# Gap, stiffness and hinge thickness of a silicon torsion mirror from its pull-in

## Problem

A rigid single-crystal silicon mirror turns about an axis held by two equal hinges. Under one half lies a flat electrode, from the axis to the mirror's edge at distance $L$.

Known dimensions:

- axis to edge: $L=$ 300 µm
- width of plate and electrode along the axis: $w=$ 500 µm
- length of each hinge: $\ell=$ 300 µm

Readings, made for this exercise and rounded as data are:

- The voltage is raised slowly from zero. Pull-in occurs at $V_P=$ 32.5 V, with standard error 0.2 V.
- At $V_1=$ 25.0 V the angle is $\theta_1=$ 0.0102 rad.
- At $V_2=$ 30.0 V it is $\theta_2=$ 0.0176 rad.
- Standard errors: 0.05 V for $V_1$ and $V_2$, 0.0001 rad for each angle. All errors are independent.

Find the gap $g$ at rest, the total torsional stiffness $k_t$ and the side $a$ of the square hinge section.

**Premises.** Small angles; linear hinges that twist but do not sag; no fringe field, fixed charge or contact potential difference; vacuum permittivity in the gap. $\theta>0$ closes the gap over the electrode.

## Torque balance

The local gap is $g-x\theta$. With $\beta=L\theta/g$,

$$C=\varepsilon_0 w\int_0^L\frac{dx}{g-x\theta}=\frac{\varepsilon_0 wL}{g}\,\frac{-\ln(1-\beta)}{\beta}.$$

At fixed voltage the electrostatic torque is $\tfrac12V^2\,dC/d\theta$:

$$T=\frac{\varepsilon_0 wL^2V^2}{2g^2}\,\frac{N(\beta)}{\beta^2},\qquad N(\beta)=\frac{\beta}{1-\beta}+\ln(1-\beta).$$

Setting $T=k_t\theta=k_tg\beta/L$ gives

$$V^2=\frac{2k_tg^3}{\varepsilon_0wL^3}\,u(\beta),\qquad u(\beta)=\frac{\beta^3}{N(\beta)}.$$

## Pull-in

Since $N'=\beta/(1-\beta)^2$, the logarithmic slope of $u$ is

$$s(\beta)=\frac{d\ln u}{d\ln\beta}=3-\frac{\beta^2}{(1-\beta)^2N(\beta)}.$$

At equilibrium the net stiffness is $k_t-\partial T/\partial\theta=k_t\,s(\beta)$, so the equilibrium is stable for $s>0$ and lost at $s=0$.

There is one such point. Expand

$$N=\beta^2\sum_{n\ge0}p_n,\quad p_n=\frac{n+1}{n+2}\beta^n,\qquad \frac{\beta^2}{(1-\beta)^2}=\beta^2\sum_{n\ge0}(n+2)p_n .$$

Hence $s=1-\langle n\rangle$, with the mean taken over the weights $p_n$. Because $\beta\,d\langle n\rangle/d\beta=\langle n^2\rangle-\langle n\rangle^2>0$, and $\langle n\rangle$ runs from 0 to infinity as $\beta$ runs from 0 to 1, $s$ falls steadily from 1 and crosses zero once. There $u$ has its maximum.

Multiplying $s=0$ by $(1-\beta)^2N$ and collecting terms gives the equivalent condition

$$3\beta-4\beta^2+3(1-\beta)^2\ln(1-\beta)=0,\qquad 0<\beta<1.$$

Its root is $\beta_P=$ 0.4404, and $u_P=u(\beta_P)=$ 0.4137. Therefore

$$\theta_P=\beta_P\frac gL,\qquad V_P=\sqrt{2u_P}\,\sqrt{\frac{k_tg^3}{\varepsilon_0wL^3}},$$

with $\sqrt{2u_P}=$ 0.910.

## Inversion

$V_P$ fixes the product $k_tg^3$. An angle below pull-in separates the factors. Dividing the balance at $V_1$ by that at $V_P$ removes both unknowns:

$$u(\beta_1)=u_P\left(\frac{V_1}{V_P}\right)^2,\qquad 0<\beta_1<\beta_P.$$

As $u$ rises on this interval, the root is unique: $\beta_1=$ 0.1524. Then

$$g=\frac{L\theta_1}{\beta_1},\qquad k_t=\frac{\varepsilon_0wL^3V_P^2}{2u_Pg^3}.$$

The values are $g=$ 20.1 µm and $k_t=$ 1.88 × 10⁻⁸ N m per radian.

**Check with the second reading.** The same equation at $V_2$ gives $\beta_2=$ 0.2638. The model requires $\theta_2/\theta_1=\beta_2/\beta_1=$ 1.73; the data give 1.73. The relative difference is smaller than the error of the ratio from the angle readings alone, 1.1 %.

$\theta$ is varied along the horizontal axis, and the curve gives the voltage that balances the torques, with $L=$ 300 µm, $w=$ 500 µm, $g=$ 20.1 µm and $k_t=$ 1.88 × 10⁻⁸ N m per radian held fixed. The voltage rises to its maximum $V_P=$ 32.5 V at $\theta_P=$ 0.0295 rad; on the falling branch beyond it the equilibrium is unstable. The first reading lies on the curve by construction, while the second, which was not used to find $g$ and $k_t$, falls on it within the reading error.

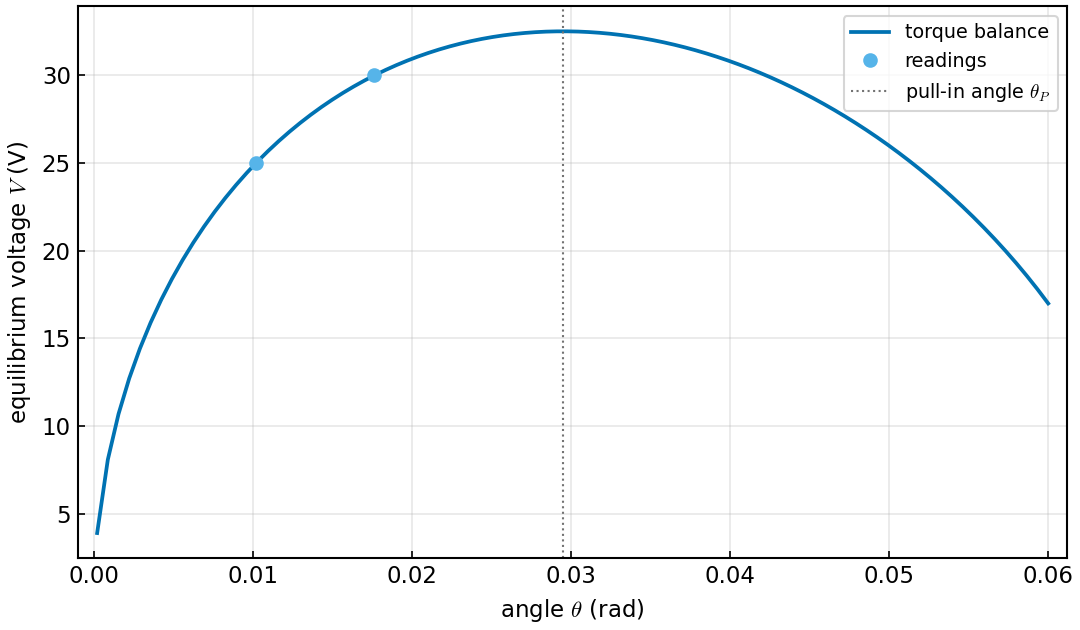

## How errors carry through

Take $L$, $w$ and $\ell$ as exact. Differentiating the equation for $\beta_1$, with $s_1=s(\beta_1)=$ 0.764:

$$s_1\,d\ln\beta_1=2\,(d\ln V_1-d\ln V_P).$$

Insert this into $g$ and $k_t$:

$$d\ln g=d\ln\theta_1-\frac{2}{s_1}\,(d\ln V_1-d\ln V_P),$$

$$d\ln k_t=-3\,d\ln\theta_1+\frac{6}{s_1}\,d\ln V_1+\left(2-\frac{6}{s_1}\right)d\ln V_P.$$

$V_P$ enters $k_t$ twice, directly and through $g$. Its two contributions must be added before squaring. With relative standard errors $r_\theta,r_1,r_P$ of $\theta_1,V_1,V_P$, to first order,

$$r_g^2=r_\theta^2+\frac{4}{s_1^2}(r_1^2+r_P^2),$$

$$r_k^2=9r_\theta^2+\frac{36}{s_1^2}r_1^2+\left(2-\frac6{s_1}\right)^2r_P^2.$$

This gives $r_g=$ 2.0 % and $r_k=$ 4.9 %.

**Choice of reading.** A common scale error of the voltmeter cancels in $g$, since $d\ln V_1=d\ln V_P$. Independent voltage errors are amplified by $2/s$, which diverges at pull-in. Using $\theta_2$ instead of $\theta_1$ would give $r_g=$ 2.5 %: the larger angle has the smaller relative error, yet the gap comes out less certain.

## Hinge thickness

Further premises: the hinges are uniform, lie along $\langle100\rangle$ and twist with free warping (Saint-Venant torsion). For this orientation of a cubic crystal the shear modulus in torsion is $C_{44}$. The compiled value for silicon is 79.51 GPa (Oses 2018), here taken as exact.

A section has torsional rigidity $C_{44}K$, where $K=2\int\phi\,dA$, $\nabla^2\phi=-2$ inside and $\phi=0$ on the edge. For a square of side $a$, a double sine series solves this equation and gives

$$K=\kappa a^4,\qquad \kappa=\frac{256}{\pi^6}\sum_{m,n\ \mathrm{odd}}\frac{1}{m^2n^2(m^2+n^2)},$$

so $\kappa=$ 0.1406. Two hinges act in parallel, each with twist rate $\theta/\ell$:

$$k_t=\frac{2\kappa C_{44}a^4}{\ell},\qquad a=\left(\frac{k_t\ell}{2\kappa C_{44}}\right)^{1/4},\qquad r_a=\frac{r_k}{4}.$$

The fourth root divides the relative error of the stiffness by four.

## Result

- Gap: $g=$ 20.1 ± 0.4 µm
- Stiffness: $k_t=$ 1.88 × 10⁻⁸ N m per radian, ± 4.9 %
- Hinge side: $a=$ 3.99 ± 0.05 µm
- Pull-in angle: $\theta_P=\beta_Pg/L=$ 0.0295 rad, ± 2.0 %